\section*{Determinants and Pfaffians from fermionic Gaussian states: comments on the steps}

\paragraph{Premises and conventions.}
There are finitely many fermion modes with $\{c_i,c_j^\dagger\}=\delta_{ij}$ and $\{c_i,c_j\}=0$. A Gaussian state is
\begin{equation}
\rho=\frac{e^{-K}}{\mathrm{Tr}\,e^{-K}},\qquad K=\sum_k\epsilon_k\,\eta_k^\dagger\eta_k ,
\label{rho}
\end{equation}
with real $\epsilon_k$ and canonical fermions $\eta_k$ that are linear in the $c_j$ and $c_j^\dagger$, or a limit of such states. Each $A_i$ is linear in the $c_j$ and $c_j^\dagger$, so $\{A_i,A_j\}$ is a number. The Pfaffian of an antisymmetric $2n\times2n$ matrix is defined by $\mathrm{Pf}=1$ for $n=0$ and
\begin{equation}
\mathrm{Pf}\,M=\sum_{j=2}^{2n}(-1)^jM_{1j}\,\mathrm{Pf}\,M^{(1j)} ,
\label{pf}
\end{equation}
where $M^{(1j)}$ lacks rows and columns $1$ and $j$.

\paragraph{Comment 1: which matrix enters the Pfaffian.}
Set $M_{ij}=\langle A_iA_j\rangle$ for $i<j$, and complete it by $M_{ji}=-M_{ij}$ and $M_{ii}=0$. The full table of averages $\langle A_iA_j\rangle$ will not do, because $\langle A_iA_j\rangle+\langle A_jA_i\rangle=\{A_i,A_j\}$ need not vanish. The operator order in the product therefore fixes $M$.

\paragraph{Comment 2: why the average is a Pfaffian.}
Move $A_1$ to the right through the other $2n-1$ operators. Each exchange gives an anticommutator and a sign:
\begin{equation}
A_1A_2\cdots A_{2n}=\sum_{j=2}^{2n}(-1)^j\{A_1,A_j\}\prod_{i\ne1,j}A_i-A_2\cdots A_{2n}A_1 ,
\label{move}
\end{equation}
with the remaining factors in their original order. Take first $A_1=\eta_k$. Since $\eta_k$ lowers $\eta_k^\dagger\eta_k$ by one, $\eta_k\rho=e^{-\epsilon_k}\rho\,\eta_k$. Cyclicity of the trace then gives
\begin{equation}
\langle A_2\cdots A_{2n}A_1\rangle=\mathrm{Tr}(A_1\rho A_2\cdots A_{2n})=e^{-\epsilon_k}\langle A_1A_2\cdots A_{2n}\rangle .
\end{equation}
Averaging \eqref{move} and collecting terms yields
\begin{equation}
\langle A_1\cdots A_{2n}\rangle=\sum_{j=2}^{2n}(-1)^j\frac{\{A_1,A_j\}}{1+e^{-\epsilon_k}}\Big\langle\prod_{i\ne1,j}A_i\Big\rangle .
\label{collect}
\end{equation}
The case $n=1$ identifies the fraction as $\langle A_1A_j\rangle$. For $A_1=\eta_k^\dagger$ the same steps hold with $\epsilon_k\to-\epsilon_k$. Once the fraction is written as $\langle A_1A_j\rangle$, both sides are linear in $A_1$, so for every linear $A_1$
\begin{equation}
\langle A_1\cdots A_{2n}\rangle=\sum_{j=2}^{2n}(-1)^j\langle A_1A_j\rangle\Big\langle\prod_{i\ne1,j}A_i\Big\rangle .
\label{wick}
\end{equation}
This is recursion \eqref{pf}. Induction on $n$ gives
\begin{equation}
\langle A_1A_2\cdots A_{2n}\rangle=\mathrm{Pf}\,M .
\label{result}
\end{equation}
Both sides are continuous in $\rho$, so the result survives limits. In particular, $K=\beta\sum_ks_k\eta_k^\dagger\eta_k$ with $s_k>0$ and $\beta\to\infty$ gives the vacuum of the $\eta_k$.

\paragraph{Comment 3: when a determinant appears, and in which order.}
Consider $B_1\cdots B_nA_n\cdots A_1$, and let $\langle B_iB_j\rangle=0=\langle A_jA_i\rangle$ for $i<j$. In \eqref{wick}, $B_1$ pairs with some $A_j$, which stands at position $2n+1-j$ and carries the sign $(-1)^{1+j}$. The remaining product has the same form. This is the Laplace expansion along the first row:
\begin{equation}
\langle B_1\cdots B_nA_n\cdots A_1\rangle=\det\big[\langle B_iA_j\rangle\big]_{i,j=1}^{n} .
\label{det}
\end{equation}
If $\rho$ conserves particle number, $\langle c_ic_j\rangle=0$. The choice $B_a=c^\dagger_{i_a}$, $A_b=c_{j_b}$ then gives
\begin{equation}
\langle c^\dagger_{i_1}\cdots c^\dagger_{i_n}c_{j_n}\cdots c_{j_1}\rangle=\det\big[\langle c^\dagger_{i_a}c_{j_b}\rangle\big] .
\end{equation}

\paragraph{Comment 4: the probability that sites are empty.}
For a set $S$ of $n$ sites, labelled $1,\dots,n$, the projector on emptiness is $\prod_jc_jc_j^\dagger$. Moving $c_1^\dagger$ to the far right crosses $2(n-1)$ operators of other sites and costs no sign. Repeating this for $c_2^\dagger$ and so on gives
\begin{equation}
P_\emptyset(S)=\langle c_1\cdots c_nc_n^\dagger\cdots c_1^\dagger\rangle .
\label{empty}
\end{equation}
Let $C_{ij}=\langle c_i^\dagger c_j\rangle$ on $S$. With number conservation, \eqref{det} applies and $\langle c_ic_j^\dagger\rangle=\delta_{ij}-C_{ji}$, so $P_\emptyset=\det(1-C^T)=\det(1-C)$. With pairing, \eqref{empty} remains a Pfaffian. For two sites and $F_{12}=\langle c_1c_2\rangle$ it reads
\begin{equation}
P_\emptyset=(1-C_{11})(1-C_{22})-|C_{12}|^2+|F_{12}|^2=\det(1-C)+|F_{12}|^2 .
\label{two}
\end{equation}

\paragraph{Comment 5: the contractions of the Kitaev chain.}
Take a ring of $N$ sites, $N\ge4$ even, with $c_{N+1}=-c_1$, real $t,\mu$ and real $\Delta\neq0$:
\begin{equation}
H=\sum_{j=1}^{N}\Big[-t(c_j^\dagger c_{j+1}+c_{j+1}^\dagger c_j)+\Delta(c_jc_{j+1}+c_{j+1}^\dagger c_j^\dagger)-\mu\big(c_j^\dagger c_j-\tfrac12\big)\Big].
\end{equation}
Define $a_j=c_j+c_j^\dagger$ and $b_j=-i(c_j-c_j^\dagger)$. These are Hermitian, square to one and anticommute with each other, and $-ia_jb_j=1-2c_j^\dagger c_j$. Inserting $c_j=(a_j+ib_j)/2$ gives
\begin{equation}
H=\frac i2\sum_{jl}a_jW_{jl}b_l,\quad W_{jj}=-\mu,\quad W_{j+1,j}=-(t+\Delta),\quad W_{j,j+1}=-(t-\Delta),
\end{equation}
where the entries of the bond from $N$ to $1$ have the opposite sign. Plane waves $e^{iqj}$ with $q=(2m+1)\pi/N$ are eigenvectors of $W$ with eigenvalue
\begin{equation}
w_q=-(\mu+2t\cos q)+2i\Delta\sin q,\qquad E_q=|w_q| .
\end{equation}
For even $N$ no allowed $q$ has $\sin q=0$, so every $E_q>0$ and $W$ is invertible.

Write $W=QS$ with $S=(W^TW)^{1/2}$ and $Q$ orthogonal, and diagonalise $S=V\,\mathrm{diag}(s_k)V^T$. With $a'_k=\sum_j(QV)_{jk}a_j$ and $b'_k=\sum_lV_{lk}b_l$,
\begin{equation}
H=\frac i2\sum_ks_ka'_kb'_k=\sum_ks_k\big(\eta_k^\dagger\eta_k-\tfrac12\big),\qquad \eta_k=\frac{a'_k+ib'_k}{2} .
\end{equation}
The ground state is the vacuum of the $\eta_k$, hence Gaussian. There $\langle ia'_kb'_l\rangle=-\delta_{kl}$, while $\langle a_ja_l\rangle=\langle b_jb_l\rangle=\delta_{jl}$. Transforming back, $\langle ia_jb_l\rangle=-Q_{jl}\equiv G_{j-l}$. Since $Q$ has eigenvalues $w_q/E_q$ and the momenta come in pairs $\pm q$,
\begin{equation}
G_R=\frac1N\sum_q\frac{(\mu+2t\cos q)\cos qR+2\Delta\sin q\sin qR}{E_q} .
\label{G}
\end{equation}

\paragraph{Comment 6: a string is a determinant although number is not conserved.}
The string correlator over $r<N$ bonds is
\begin{equation}
O_r=\Big\langle -ib_1\Big[\prod_{j=2}^{r}(1-2c_j^\dagger c_j)\Big]a_{r+1}\Big\rangle=\Big\langle\prod_{j=1}^{r}(-ib_ja_{j+1})\Big\rangle ,
\end{equation}
where the second form follows from $1-2c_j^\dagger c_j=-ia_jb_j$ by regrouping neighbours. Put $B_j=-ib_j$ and $A_j=a_{j+1}$. All these operators anticommute, so the product can be brought to the order of \eqref{det} without a sign, as in Comment 4. Contractions among the $b$'s and among the $a$'s vanish for different sites. With $\langle-ib_ja_{k+1}\rangle=\langle ia_{k+1}b_j\rangle=G_{k+1-j}$,
\begin{equation}
O_r=\det\big[G_{k+1-j}\big]_{j,k=1}^{r} .
\label{string}
\end{equation}
Emptiness follows in the same way. Since $1-c_j^\dagger c_j=\frac12(1-ia_jb_j)$, expanding the product over $S$ gives a sum of all principal minors of $-G$, with $G_{jl}=G_{j-l}$ on $S$. That sum is a determinant:
\begin{equation}
P_\emptyset(S)=\det\Big[\frac{1-G}{2}\Big]_S .
\label{emptyG}
\end{equation}
The same contractions give $C_{jl}=(2\delta_{jl}+G_{j-l}+G_{l-j})/4$ and $F_{jl}=(G_{j-l}-G_{l-j})/4$, with which \eqref{emptyG} reproduces \eqref{two} for two sites.

\paragraph{Numerical illustration: a string over three bonds.}
Take a model chain with assumed parameters $t=1$ meV, $\Delta=0.6$ meV and $\mu=0.8$ meV, and let $N\to\infty$ at fixed $r$. Because $|\mu|<2t$ and $\Delta\ne0$, $E_q$ has no zero, the summand in \eqref{G} is continuous, and the sum $\frac1N\sum_q$ becomes $\frac1\pi\int_0^\pi dq$. The integrals give
\begin{equation}
O_3=\det\begin{pmatrix}G_1&G_2&G_3\\G_0&G_1&G_2\\G_{-1}&G_0&G_1\end{pmatrix}
=\det\begin{pmatrix}0.9333&-0.2523&-0.0192\\0.2273&0.9333&-0.2523\\0.0997&0.2273&0.9333\end{pmatrix}=0.9270 .
\end{equation}
The diagonal product alone would give $G_1^3=0.8128$; the other pairings supply the difference.

For two neighbouring sites of the same chain, \eqref{emptyG} gives $P_\emptyset=0.1260$, whereas $\det(1-C)=0.0826$. The difference is $|F_{12}|^2=0.0434$, the pairing term of \eqref{two}.

The step from $\det(1-C)$ to the full $P_\emptyset$ in \eqref{two} is plotted against $\Delta$ for two neighbouring sites of the smallest ring, $N=4$, where \eqref{G} is a sum over four momenta, with $t=1$ meV and $\mu=0.8$ meV held fixed. The curves nearly coincide at weak pairing and separate as $\Delta$ grows; their vertical distance is $|F_{12}|^2$. The determinant alone first falls and then rises slightly, while the full probability ends well above its weak-pairing value.

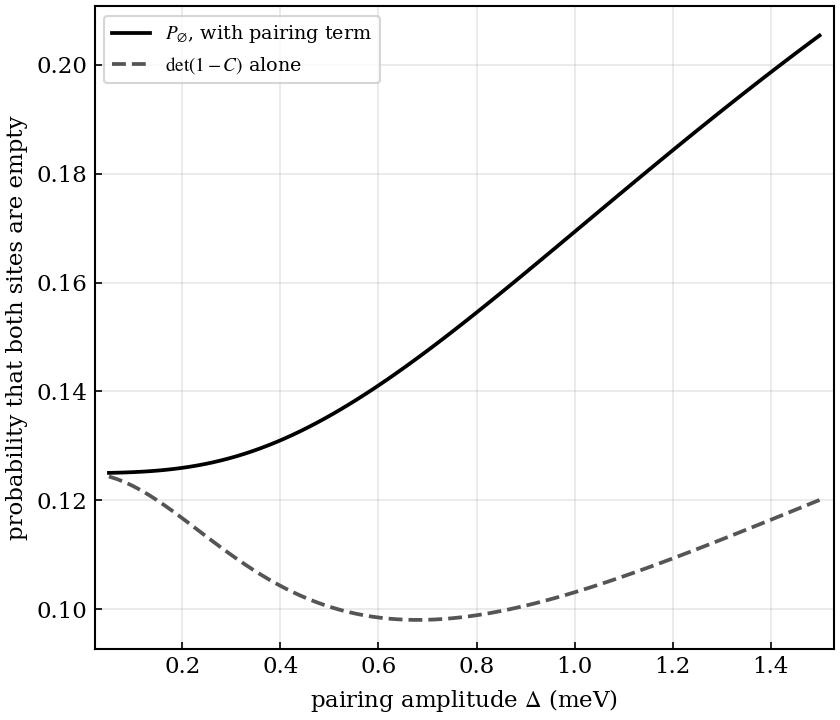

